# Stresses in a rotating disk and in a long rotating roller

A body of revolution spinning about its own axis carries radial and hoop stresses that supply the centripetal force. This page derives them for a thin disk and a long roller, solid or with a central bore. One calculation covers both shapes, because they differ in a single elastic coefficient.

## Premises and conventions

- The material is homogeneous, isotropic and linearly elastic, with Young's modulus E, Poisson ratio ν (0 ≤ ν < 1/2) and density ρ.
- Strains are small, so equilibrium is written on the undeformed shape.
- The angular velocity ω is constant. The outer radius is b and the bore radius, if there is a bore, is a.
- The curved surfaces carry no traction, and temperature is uniform.
- Tension is positive. The subscripts rr, tt and zz mean radial, hoop and axial.
- Loading and shape are axisymmetric and no torque acts. The displacement in the cross-section is therefore a radial function u(r), and the shear stress σ_rt is zero.

Two cases are treated.

**Thin disk, plane stress.** The flat faces are free of traction. All fields denote averages through the thickness, and the average σ_zz is set to zero.

**Long roller, generalised plane strain.** The section considered is far from the ends. The axial strain has the same value e over the whole section, and the axial shear strain is zero. The ends carry no net axial force, which will determine e.

## Step 1: equilibrium

Take an element between r and r + dr, of opening angle dθ and unit axial length. Its mass is ρ r dr dθ and its acceleration is ω²r towards the axis. The radial stresses on its curved faces contribute an outward force d(r σ_rr) dθ. The hoop stresses on its two straight faces are tilted by dθ relative to each other and contribute an inward force σ_tt dr dθ. Newton's law gives

d(r σ_rr)/dr − σ_tt = −ρω²r²

or, after expanding the derivative and dividing by r,

dσ_rr/dr + (σ_rr − σ_tt)/r + ρω²r = 0.  (1)

## Step 2: strains and Hooke's law

The strains are ε_rr = du/dr and ε_tt = u/r. Eliminating u gives the compatibility condition

ε_rr = d(r ε_tt)/dr.  (2)

For the thin disk, σ_zz = 0 and Hooke's law reads

ε_rr = (σ_rr − ν σ_tt)/E,  ε_tt = (σ_tt − ν σ_rr)/E.

For the roller, the axial component of Hooke's law, E e = σ_zz − ν(σ_rr + σ_tt), gives

σ_zz = ν(σ_rr + σ_tt) + E e.  (3)

Inserting this in the radial component gives

ε_rr = [σ_rr − ν(σ_tt + σ_zz)]/E
  = [(1 − ν²)σ_rr − ν(1 + ν)σ_tt]/E − ν e
  = [(1 − ν²)/E] [σ_rr − ν/(1 − ν) σ_tt] − ν e.

The hoop strain follows by exchanging rr and tt. Both cases therefore have the form

ε_rr = (σ_rr − m σ_tt)/K + c,  ε_tt = (σ_tt − m σ_rr)/K + c,  (4)

with these constants:

- thin disk: m = ν, K = E, c = 0;
- long roller: m = ν/(1 − ν), K = E/(1 − ν²), c = −ν e.

The stated range of ν gives 0 ≤ m < 1 in both cases.

## Step 3: general solution

Insert (4) in (2). The constant c cancels because d(r c)/dr = c. What remains is

σ_rr − m σ_tt = σ_tt − m σ_rr + r d(σ_tt − m σ_rr)/dr,

which rearranges to

(1 + m)(σ_rr − σ_tt) = r dσ_tt/dr − m r dσ_rr/dr.

Equation (1) gives σ_rr − σ_tt = −r dσ_rr/dr − ρω²r². Substituting this on the left and collecting the derivatives gives

d(σ_rr + σ_tt)/dr = −(1 + m)ρω²r.

With an integration constant A,

σ_rr + σ_tt = 2[A − (1 + m)ρω²r²/4].  (5)

Multiply (1) by r² and use (5) to remove σ_tt:

d(r²σ_rr)/dr = r(σ_rr + σ_tt) − ρω²r³ = 2[A r − (3 + m)ρω²r³/4].

Integrating with a second constant B, dividing by r², and then obtaining σ_tt from (5) gives

σ_rr = A + B/r² − (3 + m)ρω²r²/8,
σ_tt = A − B/r² − (1 + 3m)ρω²r²/8.  (6)

## Step 4: solid body

By (4), the B terms contribute −(1 + m)B/(K r) to u = r ε_tt. This diverges at the axis, so B = 0. The condition σ_rr(b) = 0 gives A = (3 + m)ρω²b²/8. Hence

σ_rr = (3 + m)ρω²(b² − r²)/8,
σ_tt = ρω²[(3 + m)b² − (1 + 3m)r²]/8.  (7)

At the axis both equal (3 + m)ρω²b²/8. For the thin disk, m is simply ν.

## Step 5: body with a central bore

Write k = (3 + m)ρω²/8. The conditions σ_rr(a) = 0 and σ_rr(b) = 0 read

A + B/a² = k a²,  A + B/b² = k b².

Subtracting them gives B = −k a²b², and then A = k(a² + b²). Equations (6) become

σ_rr = k(r² − a²)(b² − r²)/r²,
σ_tt = k(a² + b² + a²b²/r²) − (1 + 3m)ρω²r²/8.  (8)

Setting r = a gives the hoop stress at the bore,

σ_tt(a) = ρω²[(3 + m)b² + (1 − m)a²]/4.  (9)

For the thin disk this is (3 + ν)ρω²[b² + (1 − ν)a²/(3 + ν)]/4.

**The small-hole limit.** As a → 0, (9) tends to (3 + m)ρω²b²/4, twice the axis value of the solid body. At a fixed r > 0, however, (8) tends to the solid solution (7). The two limits differ because the term k a²b²/r² vanishes at fixed r but equals k b² at r = a. The doubling is thus confined to the neighbourhood of the hole.

**A force check.** Integrating the first equation of Step 1 from a to b, with r σ_rr zero at both limits, gives

∫ σ_tt dr = ρω²(b³ − a³)/3.

The hoop stress in (8) satisfies this balance for every m.

## Step 6: axial stress in the roller

The ends carry no net force, so the area average of σ_zz is zero. The area average of r² over the ring is (a² + b²)/2. With A from Step 5, the average of (5) is

⟨σ_rr + σ_tt⟩ = (3 + m)ρω²(a² + b²)/4 − (1 + m)ρω²(a² + b²)/4 = ρω²(a² + b²)/2.

Equation (3) then gives e = −νρω²(a² + b²)/(2E), so the roller shortens when ν > 0. Subtracting the average from (5) and using 1 + m = 1/(1 − ν) gives

σ_zz = νρω²(a² + b² − 2r²)/[4(1 − ν)].  (10)

For ν > 0 this is tensile at the bore and compressive at the outer surface. Setting a = 0 gives the solid roller.

With m = ν/(1 − ν), the axis stress of the solid roller and the bore hoop stress of the hollow one are

σ_tt(0) = (3 − 2ν)ρω²b²/[8(1 − ν)],  (11)
σ_tt(a) = ρω²[(3 − 2ν)b² + (1 − 2ν)a²]/[4(1 − ν)].  (12)

**Where the largest tension sits.** From (8),

σ_tt − σ_rr = ρω²[(3 + m)a²b²/r² + (1 − m)r²]/4 > 0,

so the hoop stress exceeds the radial stress everywhere. Both σ_tt in (8) and σ_zz in (10) are greatest at r = a. There, (12) minus (10) equals ρω²[(3 − 3ν)b² + (1 − ν)a²]/[4(1 − ν)], which is positive. The largest tensile stress in the hollow roller is therefore the bore hoop stress (12).

## Numerical illustration: a silicon nitride roller

Consider a long model roller standing for silicon nitride, with an assumed density of 3200 kg/m³ and an assumed Poisson ratio of 0.25. Its outer radius is 40 mm, its bore radius is 5 mm, and it turns at 500 revolutions per second. Then

- ω = 3140 rad/s;
- ρω²b² = 50.5 MPa;
- bore hoop stress, from (12): 42.2 MPa;
- axial stress at the bore, from (10): 4.15 MPa;
- axis hoop stress of a solid roller of the same outer radius, from (11): 21.1 MPa.

The bore raises the peak hoop stress by a factor of 2.006, slightly above the doubling of the small-hole limit because a is finite. Using the thin-disk coefficient m = ν in (9) would give 41.2 MPa, which underestimates the bore stress of this long roller. For the model roller, the peak tensile stress is 42.2 MPa, directed along the hoop at the bore surface.

The plot below shows the stresses in the model roller from the bore to the outer surface, together with the hoop stress of the solid roller, for ρ = 3200 kg/m³, ν = 0.25, b = 40 mm, a = 5 mm and 500 revolutions per second. The hoop stress is the largest of the three stresses at the bore, and it falls steeply towards the curve of the solid roller, so the doubling is confined to the neighbourhood of the hole. The radial stress vanishes at both surfaces, while the axial stress changes from tension to compression.

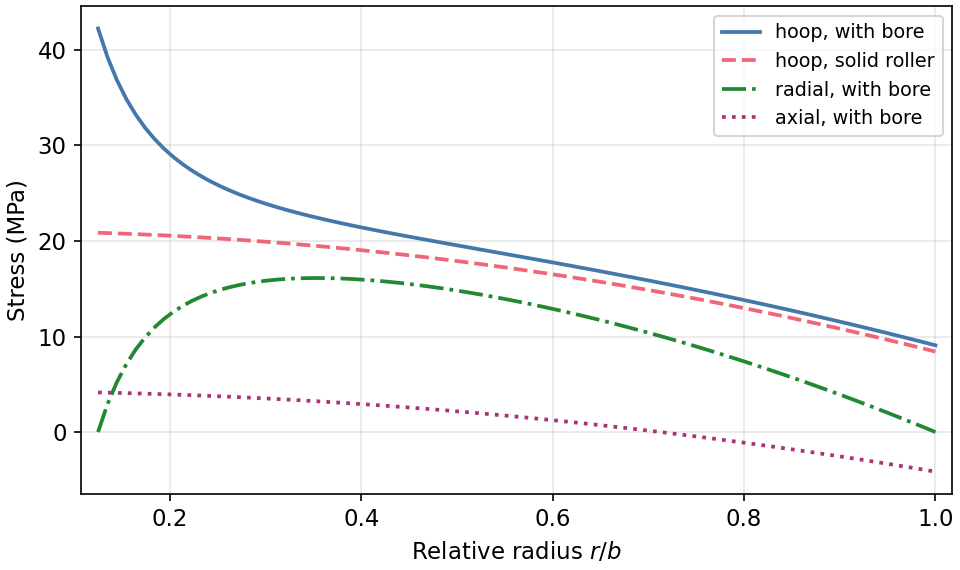

